Closed-form Bossung curve for three-beam imaging

A Bossung curve gives the printed width of a feature against focus at a fixed dose. For a grating imaged by the zero order and the two first orders, with a threshold model of the resist, the curve follows from a quadratic equation. With a₀ and a₁ the amplitudes of the zero order and of each first order, φ the defocus phase between them, T the relative threshold and p the pitch, the width of the bright space is

W = (p/π) arccos c,   c = [−a₀ cos φ + √(T − a₀² sin² φ)] / (2a₁).

1. Premises and conventions

- Lengths are wafer-scale lengths. The grating has pitch p along x and is uniform along y. The origin x = 0 is the centre of a bright space.
- The mask is thin: it multiplies the incident amplitude by m(x), which is 1 in a bright stripe of width w and 0 in the absorber, with 0 < w < p.
- The illumination is one coherent plane wave of wavelength λ. It is directed so that the zero order reaches the wafer along the optical axis z.
- The electric field is parallel to the lines, so the fields of all orders add as scalars.
- The pupil passes the orders with |n|λ/p ≤ NA at unit amplitude and without aberration, and it blocks the others. The aperture satisfies λ/p ≤ NA < 2λ/p.
- The image space has refractive index 1 and no reflected wave. The image is evaluated in one plane at distance z from best focus.
- Intensity I is measured relative to a large clear area of the mask. A point is bright when I > T. If D is the clear-area dose and D_th the threshold dose, then T = D_th/D.

The bright space is the connected region with I > T that contains x = 0.

2. The three amplitudes

The mask function is periodic and even in x, so its Fourier coefficients are real and equal for +n and −n:

a_n = (1/p) ∫ cos(2πnx/p) dx, from x = −w/2 to w/2.

For n = 0 and n = 1 this gives

a₀ = w/p,   a₁ = sin(πw/p)/π.   (1)

Both are positive because 0 < w/p < 1. The condition on the aperture admits n = 0 and n = ±1 and blocks every order with |n| ≥ 2.

3. Defocus as a phase

Let k = 2π/λ. The first orders travel at angles ±θ to the axis, with

sin θ = λ/p,   cos θ = √(1 − λ²/p²).

A plane wave with transverse wavenumber k sin θ satisfies the wave equation in the image space if its axial wavenumber is k cos θ, since the squares of the two components add up to k². The orders are in phase at z = 0, x = 0. The field is therefore

E(x,z) = a₀ exp(ikz) + a₁ exp(ikz cos θ) [exp(2πix/p) + exp(−2πix/p)].

The bracket equals 2 cos(2πx/p). Take out the common factor exp(ikz), which has modulus 1, and define

φ = kz(1 − cos θ) = (2πz/λ) [1 − √(1 − λ²/p²)].   (2)

With u = cos(2πx/p), the intensity is then

I = |a₀ + 2a₁u exp(−iφ)|².

The real part of the amplitude multiplied by exp(iφ) is 2a₁u + a₀ cos φ, and its imaginary part is a₀ sin φ. That multiplication leaves the modulus unchanged, so

I = (2a₁u + a₀ cos φ)² + a₀² sin² φ.   (3)

The second term is the same at every x. It is the lowest value that the right-hand side can take as a function of a real u.

4. The edge of the bright space

Suppose T > a₀² sin² φ and write

s = √(T − a₀² sin² φ) > 0.

By (3), the condition I = T becomes

2a₁u + a₀ cos φ = ±s.

Its two solutions are

c = (−a₀ cos φ + s)/(2a₁),   c₋ = (−a₀ cos φ − s)/(2a₁).   (4)

Since a₁ > 0 and s > 0, c₋ < c. In factored form,

I − T = 4a₁²(u − c)(u − c₋).   (5)

Points with u > c or u < c₋ are bright, and points with c₋ < u < c are dark.

Now go from x = 0 to x = p/2. Along this path u falls steadily from 1 to −1. Let −1 < c < 1. The start u = 1 lies above c and is bright. Every point stays bright until u reaches c, and just beyond it the image is dark. The first edge is therefore the root with the plus sign, at

x_e = (p/2π) arccos c.

The image is even in x, so the other edge is at −x_e. The width is 2x_e:

W = (p/π) arccos{[−a₀ cos φ + √(T − a₀² sin² φ)]/(2a₁)}.   (6)

At best focus, φ = 0 and s = √T, so

c₀ = (√T − a₀)/(2a₁).

The Bossung curve is the part of (6) connected to this point along which s > 0 and −1 < c < 1. Its possible ends have distinct meanings. At c = 1 the space closes. At c = −1 the dark line closes. At s = 0, with c between −1 and 1, the two edges of a dark strip meet.

5. Which way the curve bends

Differentiate c at fixed T. Since ds/dφ = −a₀² sin φ cos φ/s,

dc/dφ = [a₀ sin φ − a₀² sin φ cos φ/s]/(2a₁)
      = (a₀ sin φ/s) (s − a₀ cos φ)/(2a₁)
      = (a₀ sin φ/s) c.   (7)

This is a linear equation for c, with a continuous coefficient while s > 0. Its solution is

c(φ) = c₀ exp[∫ (a₀ sin φ′/s(φ′)) dφ′], from φ′ = 0 to φ.   (8)

The exponential is positive, so c keeps the sign of c₀ along the curve. For 0 < φ < π the integrand is positive, so |c| grows with φ unless c₀ = 0. Formula (6) is even in φ, so the same holds on the other side of focus. Three cases follow:

- T > a₀²: c₀ > 0. The space is narrower than p/2 at best focus and narrows further with defocus.
- T < a₀²: c₀ < 0. The space is wider than p/2 at best focus and widens further with defocus.
- T = a₀²: c₀ = 0. The width stays at p/2 for |φ| < π/2. This is the isofocal threshold.

Near best focus, (7) gives c′(0) = 0 and c″(0) = a₀c₀/√T. The derivative of arccos c with respect to c is −1/√(1 − c²). Hence

W = W(0) − p a₀c₀ φ² / [2π √T √(1 − c₀²)] + O(φ⁴).   (9)

By (2), φ is proportional to z, so the leading change of width is quadratic in defocus.

The dose selects one curve of the family. At fixed φ, ∂c/∂T = 1/(4a₁s), and T = D_th/D gives dT/d(ln D) = −T. Therefore

∂W/∂(ln D) = pT / [4π a₁ s √(1 − c²)] > 0.   (10)

A higher dose widens the bright space at every focus on the curve.

6. When the dark line stays whole

Formula (6) describes the space around x = 0. A second condition decides whether the line between two such spaces is dark all the way across. Put u = −1, the line centre, into (5):

I(p/2) − T = 4a₁²(1 + c)(1 + c₋).

Because c > −1, the sign is that of 1 + c₋. If c₋ > −1, a second bright strip opens at the line centre and splits the line, although (6) still gives the width of the original space. The line centre does not exceed the threshold if I(p/2) ≤ T. Using (3) at u = −1, this reads

a₀² − 4a₀a₁ cos φ + 4a₁² ≤ T,

or

cos φ ≥ (a₀² + 4a₁² − T)/(4a₀a₁).   (11)

When the right-hand side lies between −1 and 1, equality defines a phase φ_s between 0 and π. On the part of the Bossung curve with |φ| ≤ φ_s, the line is unsplit.

7. Numerical illustration: EUV grating at 56 nm pitch

Take λ = 13.5 nm, NA = 0.33, p = 56 nm and a mask space w = 28 nm. The relative threshold is an assumed model parameter, T = 0.3. The defocus is z = 60 nm.

Orders. The first orders have sin θ = 0.241, inside the aperture. The second orders would need 0.482, outside it. Three beams form the image.

Amplitudes. Equation (1) gives a₀ = 0.500 and a₁ = 0.3183. The isofocal threshold is a₀² = 0.250, below the chosen T, so the space must narrow with defocus.

The three cases of section 5 appear when the width (6) is plotted against defocus for thresholds below, at and above a₀², with λ = 13.5 nm, p = 56 nm and w = 28 nm held fixed. Away from focus the space widens for the threshold below a₀², keeps the width p/2 at the isofocal threshold, and narrows for the chosen T. The curves show only the width of the space around x = 0; whether the line stays unsplit is decided separately by (11).

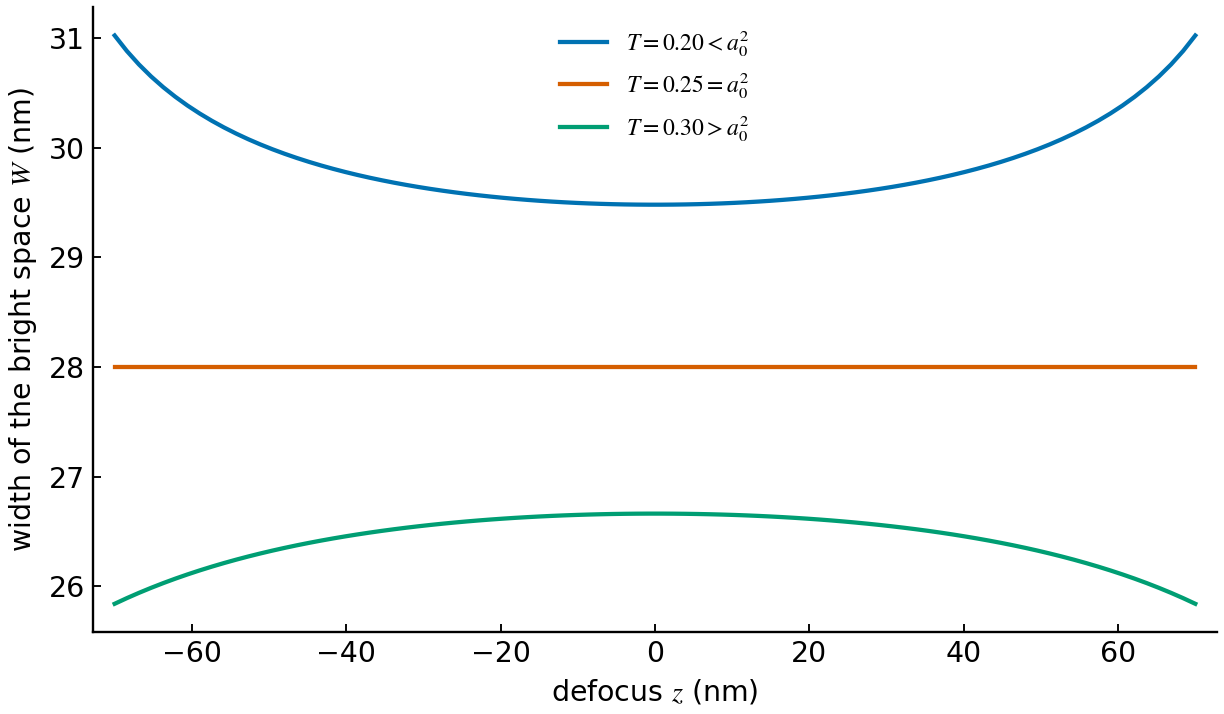

Best focus. Here c₀ = 0.07496, and the width is W(0) = 26.66 nm.

Defocus. Equation (2) gives φ = 0.8236 rad. The root is c = 0.1052, and (6) gives

W = 26.12 nm.

The space has narrowed by 0.54 nm. The quadratic formula (9), without its higher terms, gives a width of 26.25 nm.

Line integrity. Equality in (11) occurs at φ_s = 0.9787 rad, which corresponds to |z| = 71.3 nm. The chosen defocus lies inside this limit, so the model prints an unsplit dark line between spaces of width 26.12 nm.